# Boundary-condition-independent networks for packages with isothermal patches

## Statement

Consider steady conduction in a connected package with a symmetric, positive-definite, temperature-independent conductivity tensor $k(\mathbf r)$. The source density is $Ps(\mathbf r)$, with power $P>0$ and fixed shape $s\ge0$, $\int s\,dV=1$. The surface has $N$ separate isothermal patches, with temperatures $T_i$ and outward heat flows $Q_i$, and is adiabatic elsewhere. The junction temperature is the source-weighted mean $T_J=\langle T\rangle=\int sT\,dV$.

**Network.** For every external cooling that keeps the patches isothermal,

$$P=\sum_i g_{Ji}(T_J-T_i),\qquad Q_i=g_{Ji}(T_J-T_i)+\sum_{j\ne i}g_{ij}(T_j-T_i).\tag{1}$$

The conductances are independent of the cooling, and $g_{ij}=g_{ji}$. This network of $N+1$ nodes therefore has at most $N(N+1)/2$ independent conductances.

**Response.** Connect each patch through a conductance $H_i\ge0$, at least one positive before and after any change, to a sink at $T_a$, and write $\theta=T-T_a$. Let $Y$ be the matrix of (1), mapping node temperatures to $(P,-Q_1,\dots,-Q_N)$, and let $Z=[Y+\operatorname{diag}(0,H_1,\dots,H_N)]^{-1}$. At fixed power, changing one $H_i$ by $\delta$ gives

$$\Delta T_J=-\frac{\delta\,\theta_i^2}{P(1+\delta Z_{ii})},\tag{2}$$

with a positive denominator. Warming the sink of patch $i$ alone by $\Delta T_a$ gives

$$\Delta T_J=\frac{Q_i}{P}\,\Delta T_a.\tag{3}$$

Here $\theta_i$, $Q_i$ and $Z$ refer to the state before the change.

## Proof

Define the symmetric form $B(f,v)=\int\nabla f\cdot k\nabla v\,dV$. Multiply $-\nabla\cdot k\nabla T=Ps$ by a function $v$ with constant patch values $v_i$. The divergence theorem gives

$$B(T,v)=P\langle v\rangle-\sum_iQ_iv_i.\tag{4}$$

Let $\psi$ be the field per unit power with all patches at zero. Let $\phi_i$ be the source-free field equal to 1 on patch $i$ and 0 on the others. By linearity, $T=P\psi+\sum_jT_j\phi_j$. Define

$$R_0=\langle\psi\rangle,\qquad a_i=\langle\phi_i\rangle,\qquad C_{ij}=B(\phi_i,\phi_j).$$

Applying (4) to $\phi_i$ and to $\psi$, with $v=\psi$, gives $B(\phi_i,\psi)=0$ and $R_0=B(\psi,\psi)>0$. Averaging $T$, and setting $v=\phi_i$ in (4), then yields

$$T_J=R_0P+\sum_ja_jT_j,\qquad Q_i=a_iP-\sum_jC_{ij}T_j.$$

Since $\sum_i\phi_i=1$, we have $\sum_ia_i=1$ and $\sum_jC_{ij}=0$. Solving the first relation for $P$ and inserting it in the second gives (1), with

$$g_{Ji}=\frac{a_i}{R_0},\qquad g_{ij}=-C_{ij}-\frac{a_ia_j}{R_0}.\tag{5}$$

No property of the cooling has entered. A $g_{ij}$ can be negative: a uniformly heated slab of length $L$ and area $A$ between two patches has $R_0=L/(12kA)$, $a_i=1/2$ and $C_{12}=-kA/L$, hence $g_{12}=-2kA/L$.

The quadratic form of $Y$ is nevertheless $(T_J-\sum_ia_iT_i)^2/R_0+\sum_{ij}C_{ij}T_iT_j$, which is positive unless all temperatures are equal. Thus $Z$ is symmetric and positive definite, and $Z_{Ji}=Z_{iJ}=\theta_i/P$.

An added conductance withdraws heat $\delta\,\theta_i'$ from node $i$, whose new rise obeys $\theta_i'=\theta_i-Z_{ii}\delta\,\theta_i'$. Then $\Delta T_J=-Z_{Ji}\delta\,\theta_i'$ gives (2). The factor $1+\delta Z_{ii}$ is the ratio of the determinants of the new and old positive-definite matrices $Z^{-1}$, so it is positive. A warmer sink is equivalent to injecting heat $H_i\Delta T_a$ at node $i$, which gives (3).

## Question: how does a ball-grid array respond?

Model the package as a thin disc of assumed radius $r_p$ = 10 mm and sheet conductance (conductivity times thickness) $\kappa$ = 0.03 W/K, heated uniformly within an assumed radius $r_s$ = 4 mm. Layers without lateral conduction join it to the top patch (1) and bottom patch (2), with assumed conductances per area $u_1$ = 1000 and $u_2$ = 2000 W/(m² K). Its rim is the side patch (3). With $s$ now per area,

$$-\kappa\nabla^2T+\sum_{i=1}^2u_i(T-T_i)=Ps.$$

The proof carries over with $B(f,v)=\int[\kappa\nabla f\cdot\nabla v+\sum_{i=1}^2u_i(f-f_i)(v-v_i)]\,dA$.

Take $P$ = 2 W and assumed cooling $H_1$ = 0.01, $H_2$ = 0.1 (the board) and $H_3$ = 0.002 W/K. How does $T_J$ move when cooling is added, the board conductance is halved, or the board's sink warms?

**Initial state.** Put $u=u_1+u_2$, $w_i=u_i/u$, $m=\sqrt{u/\kappa}$, $x=mr_s$ and $y=mr_p$. In modified Bessel functions, $\phi_3=I_0(mr)/I_0(y)$ and $\phi_i=w_i(1-\phi_3)$ for $i=1,2$. Within the source,

$$\psi=\frac{1-x\Lambda I_0(mr)}{\pi r_s^2u},\qquad \Lambda=K_1(x)+\frac{I_1(x)K_0(y)}{I_0(y)}.$$

Averages and patch flows give, for $i=1,2$,

$$R_0=\frac{1-2\Lambda I_1(x)}{\pi r_s^2u},\qquad a_3=\frac{2I_1(x)}{xI_0(y)},\qquad a_i=w_i(1-a_3),$$

$$C_{33}=2\pi\kappa y\frac{I_1(y)}{I_0(y)},\qquad C_{i3}=-w_iC_{33},\qquad C_{12}=-w_1w_2(\pi r_p^2u-C_{33}).$$

Equation (5) gives $g_{12}$ = 0.0482, $g_{13}$ = 0.141 and $g_{23}$ = 0.283 W/K, and the $g_{Ji}$ below. The model's junction rise is 23.7 K.

| Patch | $g_{Ji}$ (W/K) | $\theta_i$ (K) | $Z_{ii}$ (K/W) |
|---|---|---|---|
| Top | 0.101 | 19.8 | 12.7 |
| Bottom | 0.201 | 17.6 | 8.97 |
| Side | 0.0841 | 19.2 | 11.1 |

**By reasoning.** For $\delta>0$, (2) predicts a drop smaller than both $\delta\theta_i^2/P$ and $\theta_i^2/(PZ_{ii})$.

- For a small addition, $\delta Z_{ii}<1$, the first bound is tighter. It favours the hottest patch, the top.
- For a large addition, $\delta Z_{ii}>1$, the second is tighter. It favours the bottom, which has the largest $\theta_i^2/Z_{ii}$.
- Halving $H_2$ makes $1+\delta Z_{22}<1$, so the junction warms by more than $|\delta|\theta_2^2/P$.
- A warmer board sink raises $T_J$ by the fraction $Q_2/P$ = 0.882 of its own rise.

**By calculation.** The last column solves the disc equation without the network, by matching Bessel solutions at $r_s$ and imposing the three patch heat balances.

| Change | Bound on $\Delta T_J$ (K) | From (2) or (3) (K) | Field solution (K) |
|---|---|---|---|
| Top, +0.02 W/K | > −3.92 | −3.13 | −3.13 |
| Bottom, +0.02 W/K | > −3.11 | −2.64 | −2.64 |
| Side, +0.02 W/K | > −3.68 | −3.01 | −3.01 |
| Top, +1 W/K | > −15.5 | −14.4 | −14.4 |
| Bottom, +1 W/K | > −17.3 | −15.6 | −15.6 |
| $H_2$ halved | > +7.78 | +14.1 | +14.1 |
| Board sink, +10 K | < +10 | +8.82 | +8.82 |

The same six conductances reproduce the field solution in every case. In this model the small addition cools the junction most at the top, whereas the large one cools it more at the bottom than at the top.

The best patch to cool changes twice as $\delta$ grows: the side overtakes the top at 0.088 W/K, and the bottom overtakes the side at 0.33 W/K. The curves show the drop in $T_J$ from (2) when $\delta$ is added at the bottom or the side, divided by the drop for the same addition at the top. Each starts from the initial cooling $H_1$ = 0.01, $H_2$ = 0.1 and $H_3$ = 0.002 W/K.

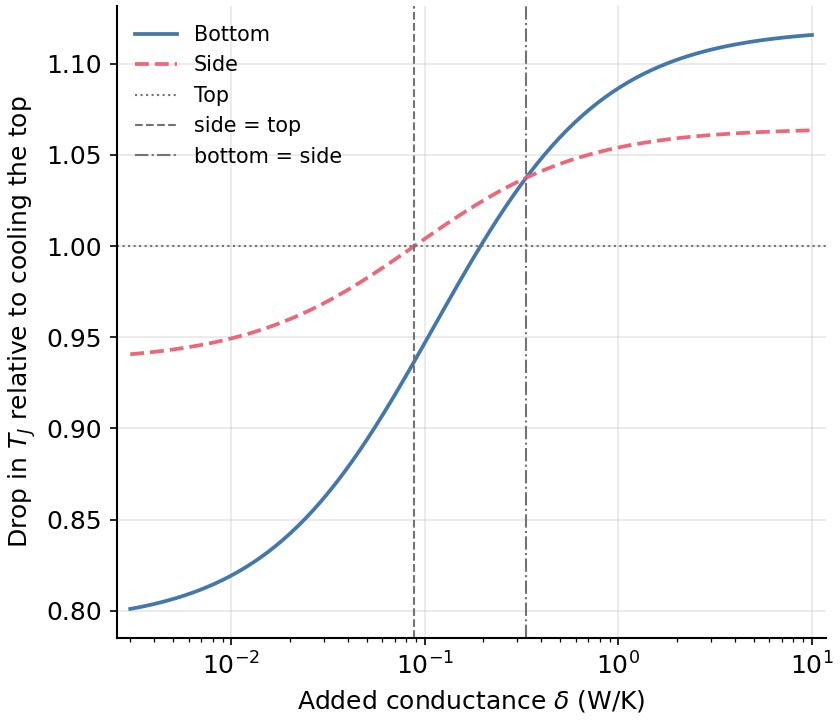

